**Statement under comment.** A sealed resist holds dissolved oxygen at concentration $c_0$. Light of intensity $I$ generates free radicals at the rate $R_i=\kappa I$ per volume, and each radical removes one oxygen molecule. Curing starts after $t_*=c_0/R_i$, at the induction dose

$$D_*=I\,t_*=\frac{c_0}{\kappa},$$

which does not contain $I$.

**Conventions.** Concentrations are numbers of molecules per volume. Intensity is power per area, and dose is its time integral, $D=\int I\,dt$. The absorption coefficient $\alpha$ refers to the natural exponential and to absorption by the initiator.

**Premises.** No oxygen crosses the boundary of the resist. The initiator concentration stays fixed. Light passes through the film once. A radical that adds to monomer leaves one radical at the chain end, so chain growth does not change the number of free radicals. A free radical is lost by capturing one oxygen molecule, and the product of the capture is inert.

## Comment 1, at "$R_i=\kappa I$": what is $\kappa$?

**Problem.** A film of thickness $d$ receives light of intensity $I$ and wavelength $\lambda$. Each absorbed photon yields $\eta$ free radicals on average. Find the radical generation rate per volume for $\alpha d\ll1$.

**Solution.** The intensity that leaves the film is $Ie^{-\alpha d}$, so the mean absorbed power per volume is

$$\frac{I\,(1-e^{-\alpha d})}{d}\;\longrightarrow\;\alpha I\qquad(\alpha d\to0).$$

Division by the photon energy $hc_{\rm l}/\lambda$, with $c_{\rm l}$ the speed of light, gives the absorbed photons per volume and time. Multiplication by $\eta$ gives the radicals:

$$R_i=\kappa I,\qquad \kappa=\frac{\eta\,\alpha\,\lambda}{h\,c_{\rm l}} .$$

The factor $\kappa$ is the number of radicals per volume and per unit dose. It is independent of $I$ because $\eta$ and $\alpha$ are.

## Comment 2, at "each radical removes one oxygen molecule": what is conserved?

**Problem.** Let $c$ be the oxygen concentration, $r$ the free-radical concentration and $k$ the rate constant of capture. At the start $c=c_0$ and $r=0$. Find a relation between $c$, $r$ and the dose that holds for any time course $I(t)$ and any $k$.

**Solution.** Capture removes one partner of each kind:

$$\frac{dc}{dt}=-k\,c\,r,\qquad \frac{dr}{dt}=\kappa I(t)-k\,c\,r .$$

In the difference of the two equations the capture term cancels, so $d(r-c)/dt=\kappa I(t)$. Integration from the start gives

$$r-c=\kappa D-c_0 .$$

The rate constant has dropped out, and the time course of the lamp enters through the dose alone.

## Comment 3, at "curing starts": why is there a definite moment?

**Problem.** Assume that capture is immediate, so that oxygen and free radicals do not coexist. Find $c$ and $r$ as functions of dose, and the dose at which curing starts. Check the result for a lamp that ramps up as $I=bt$.

**Solution.** Immediate capture means $c\,r=0$ with $c\ge0$ and $r\ge0$. Together with the relation $r-c=\kappa D-c_0$ this leaves

$$c=\max(c_0-\kappa D,\,0),\qquad r=\max(\kappa D-c_0,\,0).$$

Monomer is consumed at the rate $k_p m r$, where $m$ is its concentration and $k_p$ the propagation constant. This rate is zero up to $\kappa D=c_0$ and positive beyond it. Curing therefore starts at

$$D_*=\frac{c_0}{\kappa}=\frac{c_0\,h\,c_{\rm l}}{\eta\,\alpha\,\lambda}.$$

At constant intensity the corresponding time is $t_*=D_*/I=c_0/R_i$. The time falls as $1/I$, and the product $It_*$ stays fixed.

For the ramp, $\kappa b t_*^2/2=c_0$ gives $t_*=\sqrt{2c_0/(\kappa b)}$. The dose delivered by then is $bt_*^2/2=c_0/\kappa$, the same value.

## Comment 4, at "does not depend on intensity": what does finite capture speed change?

**Problem.** Keep $k$ finite and $I$ constant. Find the fraction of the oxygen that is left at $t_*=c_0/R_i$, and the dose interval over which radicals take over from oxygen.

**Solution.** Insert $r=c-c_0+R_it$ into the oxygen equation and use the scaled variables

$$\tau=(t-t_*)\sqrt{kR_i},\qquad x=c\,\sqrt{\frac{k}{R_i}},\qquad q=c_0\sqrt{\frac{k}{R_i}} .$$

Then $r\sqrt{k/R_i}=x+\tau$, and

$$\frac{dx}{d\tau}=-x\,(x+\tau),\qquad x(-q)=q .$$

The substitution $u=1/x$ makes this linear: $du/d\tau=1+\tau u$. Multiplying by $e^{-\tau^2/2}$ turns it into $d(ue^{-\tau^2/2})/d\tau=e^{-\tau^2/2}$, so that

$$u(\tau)=e^{\tau^2/2}\left[\frac{e^{-q^2/2}}{q}+\sqrt{\frac{\pi}{2}}\left(\operatorname{erf}\frac{\tau}{\sqrt2}+\operatorname{erf}\frac{q}{\sqrt2}\right)\right].$$

At $\tau=0$ the oxygen left is

$$\frac{c(t_*)}{c_0}=\frac{1}{q\,u(0)}=\frac{1}{e^{-q^2/2}+q\sqrt{\pi/2}\,\operatorname{erf}(q/\sqrt2)}\;\longrightarrow\;\sqrt{\frac{2}{\pi}}\,\frac1q\qquad(q\to\infty).$$

At this moment $r=c$: free radicals and oxygen molecules are equal in number.

The ratio $r/c=(x+\tau)/x=1+\tau u$ measures the takeover. For large $q$ it rises from 0.344 at $\tau=-1$ to 4.48 at $\tau=1$. One unit of $\tau$ is a time $1/\sqrt{kR_i}$, hence a dose

$$\delta D=\frac{I}{\sqrt{kR_i}}=\sqrt{\frac{I}{k\kappa}}=\frac{D_*}{q}.$$

The centre $D_*$ of the takeover is independent of intensity at any $k$, if the centre is defined by $r=c$. Its width $\delta D$ grows as $\sqrt I$ and does not contain $c_0$. The sharp onset of immediate capture is the limit $q\to\infty$.

## Comment 5, at "sealed resist": the helium-purged case

**Problem.** Helium purging leaves a resist with 5 percent of its air-saturated oxygen, after which the resist is sealed. The film is 100 nm thick and is exposed at 365 nm. The model resist has these assumed parameters:

- air-saturated oxygen concentration 6 × 10¹⁷ cm$^{-3}$
- absorption coefficient $\alpha=$ 10 cm$^{-1}$
- radical yield $\eta=$ 0.6
- capture constant $k=$ 10⁻¹² cm$^3$/s

Find the induction dose with and without purging. Then compare the intensities 100 W/m$^2$ and 1000 W/m$^2$.

**Solution.** The product $\alpha d$ is 1.0 × 10⁻⁴, so the thin-film form of $\kappa$ applies:

$\kappa=$ 1.10 × 10²¹ J$^{-1}$m$^{-1}$.

The starting concentration after purging is $c_0=$ 3.00 × 10¹⁶ cm$^{-3}$. The induction doses are

- air-saturated: $D_*=$ 544 J/m$^2$
- helium-purged: $D_*=$ 27.2 J/m$^2$

Since $D_*$ is proportional to $c_0$, purging divides the dose by 20, whatever the values of $\eta$, $\alpha$ and $\lambda$.

For the purged resist the two intensities give:

| Quantity | 100 W/m$^2$ | 1000 W/m$^2$ |
|---|---|---|
| induction time $t_*$ (s) | 0.272 | 0.0272 |
| induction dose $It_*$ (J/m$^2$) | 27.2 | 27.2 |
| $q$ | 90.4 | 28.6 |
| oxygen left at $t_*$, fraction of $c_0$ | 0.00883 | 0.0279 |
| takeover width $\delta D$ (J/m$^2$) | 0.301 | 0.952 |

The times differ by the ratio of the intensities, and the doses agree. The width $\delta D$ is the same with and without purging, because it does not contain $c_0$. Relative to $D_*$ it is therefore 20 times as large in the purged resist as in the air-saturated one at equal intensity.

Both curves of $r/c$ cross the level $r=c$ at the same dose $D_*$, and the curve for the higher intensity rises less steeply. They show the ratio of free radicals to oxygen in the purged resist against dose, at constant intensities of 100 W/m$^2$ and 1000 W/m$^2$. The starting concentration $c_0=$ 3.00 × 10¹⁶ cm$^{-3}$, the capture constant $k=$ 10⁻¹² cm$^3$/s and $\kappa=$ 1.10 × 10²¹ J$^{-1}$m$^{-1}$ are held fixed.

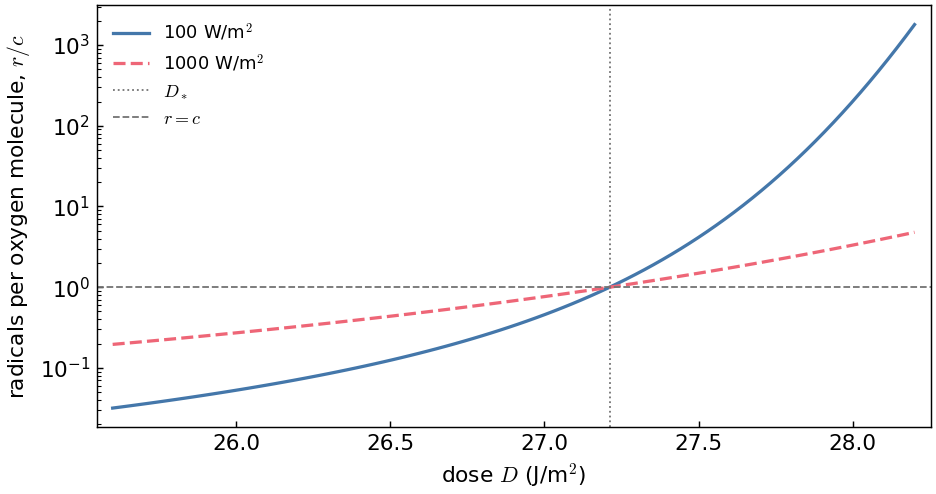

**Check by counting.** Per area, the purged film holds $c_0d=$ 3.00 × 10¹¹ oxygen molecules per cm$^2$. The dose $D_*$ brings $D_*\lambda/(hc_{\rm l})$ photons per area, of which the film absorbs the fraction $1-e^{-\alpha d}$. Multiplied by $\eta$, this makes 3.00 × 10¹¹ radicals per cm$^2$, one for each oxygen molecule to the accuracy of the thin-film form.

For this model resist, sealed after purging, the induction dose is 27.2 J/m$^2$ at both intensities.